Relaxation rate to the trapped-gas plateau in a blind hole

1. Premises and symbols

I take a straight, round, blind hole of diameter d and depth H, with rigid and impermeable walls. The coordinate z runs from the mouth at z = 0 to the floor at z = H. Liquid covers the mouth and has entered the hole, and gas is trapped between the meniscus and the floor.

The position x of the meniscus is defined by volume: the liquid inside the hole has the volume (πd²/4)x. The gas then has the volume (πd²/4)(H − x), whatever the shape of the meniscus.

My premises are these.

(a) The liquid is Newtonian and incompressible, with viscosity μ. It does not slip at the wall. Its flow is parallel to the axis, and I assign this flow to the whole length x. Pressure losses outside the mouth and extra losses near the meniscus are left out.

(b) Liquid inertia is left out at first. Section 8 restores it inside the hole. Gravity is left out throughout.

(c) The surface tension γ and the contact angle θ are constant, with cos θ > 0.

(d) The gas has a uniform pressure and a constant temperature. It contains a fixed amount of an ideal gas that neither condenses nor dissolves. It may also contain vapour of the liquid, whose partial pressure stays at p_v through condensation. The volume of the condensate is left out.

(e) When the hole is closed by liquid, at x = 0, the total gas pressure equals the liquid pressure P_m at the mouth. P_m stays constant afterwards.

I write P0 for the initial partial pressure of the non-condensing gas, so that

P_m = P0 + p_v.

For a dry gas p_v = 0, and P0 is the mouth pressure itself.

2. Capillary pressure

I balance the axial forces on the meniscus, treated as a surface without mass. The gas at pressure P_g pushes it towards the mouth, and the liquid at pressure P_l pushes it towards the floor. The net pressure force towards the mouth is (P_g − P_l)πd²/4.

Along the contact line, of length πd, the surface is held by a force γ per unit length, tangent to the surface. Its axial component is γ cos θ and points towards the floor when cos θ > 0. Equilibrium requires

(P_g − P_l)πd²/4 = πdγ cos θ.

The pressure step across the meniscus is therefore

P_g − P_l = Pc, with Pc = 4γ cos θ/d.   (1)

3. Viscous drag

Let G be the fall of liquid pressure per unit length along z, and let w(r) be the axial velocity at radius r. Without inertia, the axial force balance is

μ (1/r) d/dr (r dw/dr) = −G.

One integration, with finite velocity gradient on the axis, gives dw/dr = −Gr/(2μ). A second integration, with w = 0 at r = R = d/2, gives

w(r) = G(R² − r²)/(4μ).

I average this over the cross-section:

U = (2/R²) ∫₀ᴿ w r dr = GR²/(8μ) = Gd²/(32μ).

Because the liquid is incompressible, the mean velocity U is the same at every z in the column. By the volume definition of x it equals dx/dt. The pressure drop over the length x is thus

P_m − P_l = 32μx(dx/dt)/d².   (2)

4. Gas pressure

The non-condensing gas obeys Boyle's law, because its amount and temperature are fixed. Its partial pressure rises from P0 at volume (πd²/4)H to P0H/(H − x) at volume (πd²/4)(H − x). Adding the vapour gives

P_g = p_v + P0H/(H − x).   (3)

5. Equation of motion and plateau

From (1), P_l = P_g − Pc. I insert this and (3) into (2):

32μx(dx/dt)/d² = P_m + Pc − p_v − P0H/(H − x).

Since P_m − p_v = P0, the vapour pressure cancels:

dx/dt = (d²/(32μx)) [P0 + Pc − P0H/(H − x)].   (4)

At rest with x > 0 the bracket must vanish. This gives the plateau x* and the remaining gas length h:

x* = H Pc/(P0 + Pc),
h = H − x* = H P0/(P0 + Pc).   (5)

Both lengths are positive, so the plateau lies inside the hole. To see how the meniscus moves towards it, I put the bracket over a common denominator:

P0 + Pc − P0H/(H − x)
= [(P0 + Pc)(H − x) − P0H]/(H − x)
= [PcH − (P0 + Pc)x]/(H − x)
= (P0 + Pc)(x* − x)/(H − x).

Equation (4) becomes

dx/dt = d²(P0 + Pc)(x* − x)/(32μx(H − x)).   (6)

For 0 < x < H the factor multiplying x* − x is positive. The meniscus advances below the plateau and recedes above it. The plateau is stable, and every start inside this interval leads towards it.

6. The relaxation rate

I measure the remaining distance by e = x* − x. Then de/dt = −dx/dt, and (6) reads

de/dt = −K(x)e, with K(x) = d²(P0 + Pc)/(32μx(H − x)).   (7)

The function K is smooth at x*. To first order in e, I may replace K(x) by its value at the plateau, k = K(x*). From (5),

x*h = H²P0Pc/(P0 + Pc)².

Substitution into K(x*) gives

k = d²(P0 + Pc)³/(32μH²P0Pc).   (8)

Near the plateau the deviation obeys de/dt = −ke, so it decays in proportion to exp(−kt). This is the relaxation rate sought.

The three powers of P0 + Pc have distinct origins. The slope of the gas pressure at the plateau is

S = P0H/h² = (P0 + Pc)²/(P0H).   (9)

This is the restoring pressure per unit displacement, and it supplies two powers. The drag coefficient 32μx*/d² contains x*, whose inverse supplies the third. Their quotient

k = Sd²/(32μx*)

is again (8).

The size of the linear region follows from the next order of (7). With x = x* − e and H − x = h + e,

K/k = x*h/[(x* − e)(h + e)] = 1 + e(1/x* − 1/h) + terms of order e².

The linear law therefore requires |e| to be small compared with both x* and h. When x* = h, the correction of first order in e vanishes.

7. The whole approach

Equation (7) can be integrated without linearisation. Let the clock start when the deviation is e₀, with the meniscus inside the hole. I use

32μ/[d²(P0 + Pc)] = 1/(kx*h)

and expand the product

x(H − x) = (x* − e)(h + e) = x*h + (x* − h)e − e².

Equation (7) then becomes

k dt = −[1/e + (x* − h)/(x*h) − e/(x*h)] de.

Integration from e₀ to e, with e of the same sign as e₀, gives

kt = ln(e₀/e) + [(x* − h)(e₀ − e) − (e₀² − e²)/2]/(x*h).   (10)

As e tends to zero, the second term tends to the constant

C = [(x* − h)e₀ − e₀²/2]/(x*h).

Solving (10) for e in this limit gives

e → e₀ exp(C) exp(−kt).   (11)

The starting position changes the amplitude of the exponential tail but leaves its rate unchanged.

The sign of C can be fixed when Pc < P0 and the start lies below the plateau. Then x* < h by (5), and e₀ > 0. Both terms in C are negative, so the amplitude of the tail is smaller than e₀. In the same case (x* − e)(h + e) < x*h for 0 < e < x*, which means K > k. The meniscus approaches faster than the pure exponential and settles to the rate k from above.

8. Liquid inertia near the plateau

I now restore the inertia of the liquid inside the hole, with density ρ, and ask how it changes the rate. I look for a small deviation proportional to exp(−λt). The mean velocity is then U = −de/dt = λe, and the velocity profile has the same time factor.

In parallel flow w does not vary along z, so the convective term w ∂w/∂z vanishes. The axial momentum equation is

−ρλw = G + μ(1/r) d/dr (r dw/dr).

Its solution with finite velocity on the axis and no slip at r = R is

w = (G/(ρλ)) [J₀(qr)/J₀(qR) − 1], q² = ρλ/μ.

Here J₀ and J₁ are Bessel functions of the first kind. Substitution confirms the solution, since the radial Laplacian of J₀(qr) is −q²J₀(qr). With s = qR, the average over the cross-section is

U = GM(s)/(ρλ), with M(s) = 2J₁(s)/(sJ₀(s)) − 1.   (12)

To first order in e, the pressure drop over the column is Gx*, and it must equal Se. I substitute G = ρλU/M and U = λe:

S = x*ρλ²/M(s).

Because k = SR²/(8μx*) and s² = ρλR²/μ, this becomes

λ = k · 8M(s)/s².   (13)

The branch that continues the result without inertia starts at s = 0. There the series of the Bessel functions give M = s²/8 + s⁴/48 + …, hence

λ = k(1 + s²/6 + …).

For ρ → 0 this branch returns λ = k. For small ρ I may replace λ by k inside s² at leading order, which gives λ ≈ k[1 + ρkR²/(6μ)]. The parameter ρkR²/μ measures the effect of inertia on the relaxation, and the leading correction raises the rate.

9. What the rate depends on

First I hold d, H, μ and P0 fixed and vary the capillary pressure through γ or θ. With β = Pc/P0, equation (8) is

k = (d²P0/(32μH²)) (1 + β)³/β.

The logarithmic derivative of the last factor is

3/(1 + β) − 1/β = (2β − 1)/[β(1 + β)].

It is negative below β = 1/2 and positive above. The rate therefore has a minimum at Pc = P0/2, where the plateau lies at x* = H/3:

k_min = (27/4) d²P0/(32μH²).   (14)

For smaller Pc the column is shorter and its drag lower. For larger Pc the gas is compressed further and its restoring pressure is steeper. Either change raises the rate away from the minimum.

Next I hold the liquid, the depth and P0 fixed and vary the diameter. The capillary pressure now changes too. With A = 4γ cos θ and Pc = A/d, equation (8) becomes

k = (P0d + A)³/(32μH²P0A).   (15)

The rate grows with d, but within these continuum premises it does not vanish as d tends to zero. Its limit is A²/(32μH²P0). The factor d² from the drag is cancelled by the growth of Pc²: for Pc much larger than P0, equation (8) reduces to d²Pc²/(32μH²P0), and dPc = A.

10. Illustration: isopropanol in a silicon via

I take a round via in silicon with d = 10 µm and H = 100 µm, filled at a reduced mouth pressure P_m = 25 kPa. Silicon enters as the rigid wall. The liquid is a model of isopropanol with these assumed parameters:

surface tension γ = 0.02 N/m
viscosity μ = 0.002 Pa s
density ρ = 800 kg/m³
contact angle θ = 20°
vapour pressure p_v = 5 kPa

The partial pressure of the non-condensing gas at closure is

P0 = P_m − p_v = 20 kPa.

The capillary pressure from (1) is

Pc = 4γ cos θ/d = 7.52 kPa.

The plateau and the remaining gas length follow from (5):

x* = 27.3 µm,
h = 72.7 µm.

The liquid column at the plateau is longer than two diameters. Equation (8) now gives the relaxation rate and its inverse:

k = 2.17 × 10⁴ s⁻¹,
1/k = 46.2 µs.

For the same d, H, μ and P0, the minimum (14) is 2.11 × 10⁴ s⁻¹. The model via lies 2.7 percent above it.

The relaxation rate k from (8) is plotted against the capillary pressure Pc, with d = 10 µm, H = 100 µm, μ = 0.002 Pa s and P0 = 20 kPa held fixed. It falls steeply to the minimum at Pc = P0/2 = 10 kPa and rises more gradually beyond it. The model via lies slightly to the left of the minimum, where the curve is nearly flat.

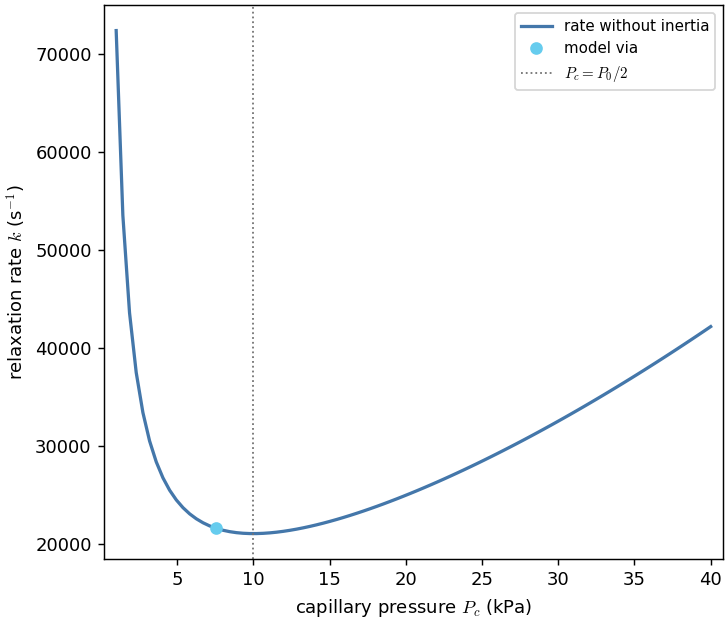

To follow a finite approach, I start the clock when the meniscus is halfway to the plateau, at x = 13.7 µm. The time to reduce the deviation by a factor of 100 is 196 µs from (10). A pure exponential with the same initial deviation would need (1/k) ln(100) = 213 µs. The difference is the faster early approach derived in section 7 for Pc < P0.

Finally I check the inertia of the liquid near the plateau. The parameter ρkR²/μ is 0.217. Solving (13) on the branch that starts at s = 0 gives

λ = 2.25 × 10⁴ s⁻¹,

which exceeds k by 3.9 percent. With the assumed liquid parameters, the model meniscus relaxes to the trapped-gas plateau with a time constant of 46.2 µs without inertia and 44.4 µs with it.